# Effective sticking coefficient of a porous cryosorbent

A cryopump binds gas on a cold surface. In the model of a porous coating used here, a molecule is captured only if it hits an open pore mouth and is then sorbed inside before it finds its way out again. The effective sticking coefficient $s$ combines both steps: it is the number of molecules captured per unit time divided by the number that strike the outer face per unit time. For a coating with porosity $e$, the result derived here is

$$
s=\frac{e\,G}{e+G},\qquad G=\frac{4}{\bar v}\sqrt{kD}\,\tanh\!\left(L\sqrt{\frac{k}{D}}\right).
$$

## Conventions

The coordinate $x$ runs from the outer face, $x=0$, into the coating. The coating ends at $x=L$ on its base. Fluxes inside the coating are positive toward the base.

| Symbol | Meaning | SI unit |
|---|---|---|
| $\Gamma$ | molecules striking the outer face, per unit face area and time | m⁻² s⁻¹ |
| $n(x)$ | gas molecules per unit pore volume | m⁻³ |
| $J(x)$ | net gas flux per unit total cross-section of the layer | m⁻² s⁻¹ |
| $D$ | effective diffusivity, defined by $J=-D\,dn/dx$ | m² s⁻¹ |
| $k$ | rate constant: $k\,n$ molecules are sorbed per unit layer volume and time | s⁻¹ |
| $\bar v$ | mean thermal speed of the pore gas | m s⁻¹ |

Both $D$ and $k$ refer to the whole layer, solid included, while $n$ refers to the pore space. With these definitions no further factor $e$ enters the balance inside the layer.

## Premises

1. The outer face is flat, and pore mouths occupy the fraction $e$ of its area. The incident flux is uniform over the face.
2. Molecules that hit the solid between the mouths return to the chamber. Only the mouths accept gas.
3. Molecules that enter a mouth join the pore gas, which has the temperature $T$ of the coating.
4. At the mouths, the pore gas sends molecules outward as a Maxwellian gas of density $n_0=n(0)$ would through an opening.
5. Inside the layer, the gas obeys Fick's law with constant $D$.
6. Sorption is first order in $n$ and irreversible, with constant $k$.
7. The base is impermeable, and the gas density in the pores is steady.

## Step 1: flux out of a pore mouth

In a gas with isotropic velocities, the fraction of molecules moving at an angle between $\theta$ and $\theta+d\theta$ to the outward normal is $\tfrac12\sin\theta\,d\theta$. A molecule of speed $v$ has the outward velocity component $v\cos\theta$. Averaging over speeds and adding all outward directions gives the flux per unit open area:

$$
\Gamma_{\rm out}=n_0\bar v\int_0^{\pi/2}\tfrac12\cos\theta\sin\theta\,d\theta=\frac{n_0\bar v}{4}.
$$

For molecules of mass $m$, the Maxwell distribution gives

$$
\bar v=\sqrt{\frac{8k_{\rm B}T}{\pi m}}.
$$

Here $k_{\rm B}$ is the Boltzmann constant, distinct from the rate constant $k$. By premise 3, $T$ is the temperature of the coating.

## Step 2: balance inside the layer

Take a slice of unit cross-section between $x$ and $x+dx$. Gas enters at the rate $J(x)$, leaves at the rate $J(x+dx)$, and is sorbed at the rate $k\,n\,dx$. In the steady state,

$$
J(x)-J(x+dx)=k\,n\,dx
\quad\Longrightarrow\quad
-\frac{dJ}{dx}=k\,n.
$$

Inserting $J=-D\,dn/dx$ with constant $D$ gives

$$
D\,\frac{d^2n}{dx^2}=k\,n.
$$

Define the penetration length $\delta=\sqrt{D/k}$. The equation becomes $n''=n/\delta^2$, whose general solution can be written as

$$
n(x)=A\cosh\frac{L-x}{\delta}+B\sinh\frac{L-x}{\delta}.
$$

No gas crosses the base, so $J(L)=0$ and therefore $n'(L)=0$. Differentiation gives $n'(L)=-B/\delta$, hence $B=0$. The condition $n(0)=n_0$ then fixes $A=n_0/\cosh(L/\delta)$:

$$
n(x)=n_0\,\frac{\cosh[(L-x)/\delta]}{\cosh(L/\delta)}.
$$

## Step 3: flux into the layer

Fick's law at the outer face gives

$$
J(0)=-D\,n'(0)=\frac{D}{\delta}\,n_0\tanh\frac{L}{\delta}
=n_0\sqrt{kD}\,\tanh\!\left(L\sqrt{\frac{k}{D}}\right),
$$

because $D/\delta=\sqrt{kD}$. The same value follows from adding up the sorption over the full depth:

$$
\int_0^L k\,n\,dx=k\,\delta\,n_0\tanh\frac{L}{\delta}=J(0),
$$

because $k\delta=\sqrt{kD}$ as well. All gas that enters on balance is thus sorbed in the layer.

Measure this flux in units of the thermal flux $n_0\bar v/4$:

$$
J(0)=G\,\frac{n_0\bar v}{4},\qquad
G=\frac{4}{\bar v}\sqrt{kD}\,\tanh\!\left(L\sqrt{\frac{k}{D}}\right).
$$

The dimensionless number $G$ describes the interior of the coating. The density $n_0$ is still unknown, and the balance at the mouths supplies it.

## Step 4: balance at the pore mouths

Per unit face area, molecules enter the mouths at the rate $e\,\Gamma$ and leave them at the rate $e\,n_0\bar v/4$. The difference is the net flux into the layer:

$$
e\left(\Gamma-\frac{n_0\bar v}{4}\right)=G\,\frac{n_0\bar v}{4}.
$$

Collecting the terms in $n_0$ gives

$$
\frac{n_0\bar v}{4}=\frac{e}{e+G}\,\Gamma.
$$

The captured flux is $G$ times this quantity. Division by $\Gamma$ yields

$$
\boxed{\,s=\frac{J(0)}{\Gamma}=\frac{e\,G}{e+G}\,}
$$

The temperature of the incident gas does not appear separately: that gas enters the balance through $\Gamma$, which cancels. The speed $\bar v$ in $G$ belongs to the pore gas.

## Reading the result

**Two factors.** Write $s=e\,p$ with $p=G/(e+G)$. The factor $e$ is the probability of hitting a mouth. The factor $p$ is the probability that a molecule which has entered is eventually sorbed.

**Two resistances.** The reciprocal form is

$$
\frac1s=\frac1e+\frac1G.
$$

The first term belongs to the mouths and the second to diffusion and sorption inside. Since both are positive, $s$ is smaller than $e$ and smaller than $G$.

**Thin layer.** For $L\ll\delta$, $\tanh(L/\delta)$ approaches $L/\delta$, and $G$ approaches $4kL/\bar v$. The diffusivity drops out because the density is then nearly uniform through the depth.

**Thick layer.** For $L\gg\delta$, $G$ approaches $G_\infty=4\sqrt{kD}/\bar v$, and $s$ approaches

$$
s_\infty=\frac{e\,G_\infty}{e+G_\infty}.
$$

At fixed $e$, the derivative $ds/dG=e^2/(e+G)^2$ is positive, and $G$ rises with $L$. Added thickness therefore raises $s$ toward $s_\infty$ but never beyond it.

**Thickness for a chosen fraction.** Let the target be $s=f\,s_\infty$ with $0<f<1$. Solving $s=eG/(e+G)$ for $G$ gives

$$
G=\frac{e\,s}{e-s}=\frac{f\,e\,G_\infty}{e+(1-f)G_\infty}.
$$

Since $G=G_\infty\tanh(L/\delta)$, the required thickness is

$$
L_f=\delta\,\operatorname{artanh}\!\left[\frac{f\,e}{e+(1-f)G_\infty}\right].
$$

The argument is below 1 because $f<1$, so this thickness is finite.

## Numerical illustration: a weakly sorbed model gas

Consider a model porous coating at 20 K, with a thickness of 20 µm, exposed to a model gas of molecular mass 2 amu. The pores are cylinders whose walls sorb the gas weakly, and the outer face between the mouths is taken as non-sorbing, as premise 2 requires. The assumed parameters of the model are:

- porosity $e$ = 0.4
- effective diffusivity $D$ = 2 × 10⁻⁵ m² s⁻¹
- pore diameter $w$ = 1 µm
- sorption probability per wall collision $\alpha$ = 0.001

**Mean speed.** The pore gas at the coating temperature has $\bar v$ = 460 m/s.

**Sorption rate constant.** A cylindrical pore has the wall area $4/w$ per unit pore volume, and the pore gas strikes the wall at the rate $n\bar v/4$ per unit area. Pores fill the fraction $e$ of the layer, so

$$
k=e\,\alpha\,\frac{4}{w}\,\frac{\bar v}{4}=\frac{e\,\alpha\,\bar v}{w},
$$

which evaluates to $k$ = 1.84 × 10⁵ s⁻¹.

**Penetration length.** The model gives $\delta=\sqrt{D/k}$ = 10.4 µm. This is more than five pore diameters, so the density varies gradually from pore to pore, in line with the use of Fick's law. The thickness ratio is $L/\delta$ = 1.92.

**Interior number.** Substitution gives $G$ = 0.0160.

**Sticking coefficient.** With the porosity included,

$$
s=\frac{e\,G}{e+G},
$$

which evaluates to $s$ = 0.0154. A molecule that enters a mouth is sorbed with probability $p$ = 0.0384; otherwise it returns to the chamber.

**What limits capture.** The mouth term is $1/e$ = 2.50, and the interior term is $1/G$ = 62.6. The interior term is the larger one, so diffusion and sorption inside the coating limit capture in this model.

**Is more thickness useful?** An infinitely thick coating would reach $s_\infty$ = 0.0160. A fraction $f$ = 0.95 of that value requires a thickness of 18.9 µm, which is less than the chosen thickness. In this model, a thicker coating can therefore raise $s$ by at most 4.2 %.

How does the sticking coefficient approach its limit as the coating is made thicker? The plot shows $s$ against $L$ for the same gas and coating temperature, with $e$ = 0.4, $D$ = 2 × 10⁻⁵ m² s⁻¹, $w$ = 1 µm and $\alpha$ = 0.001 held fixed. The curve rises steeply at first, reaches the fraction $f$ = 0.95 of $s_\infty$ at the marked thickness $L_f$, and is nearly flat beyond it.

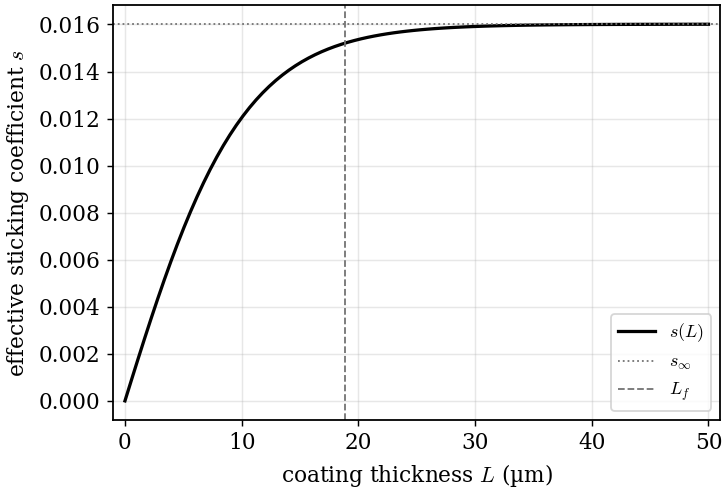

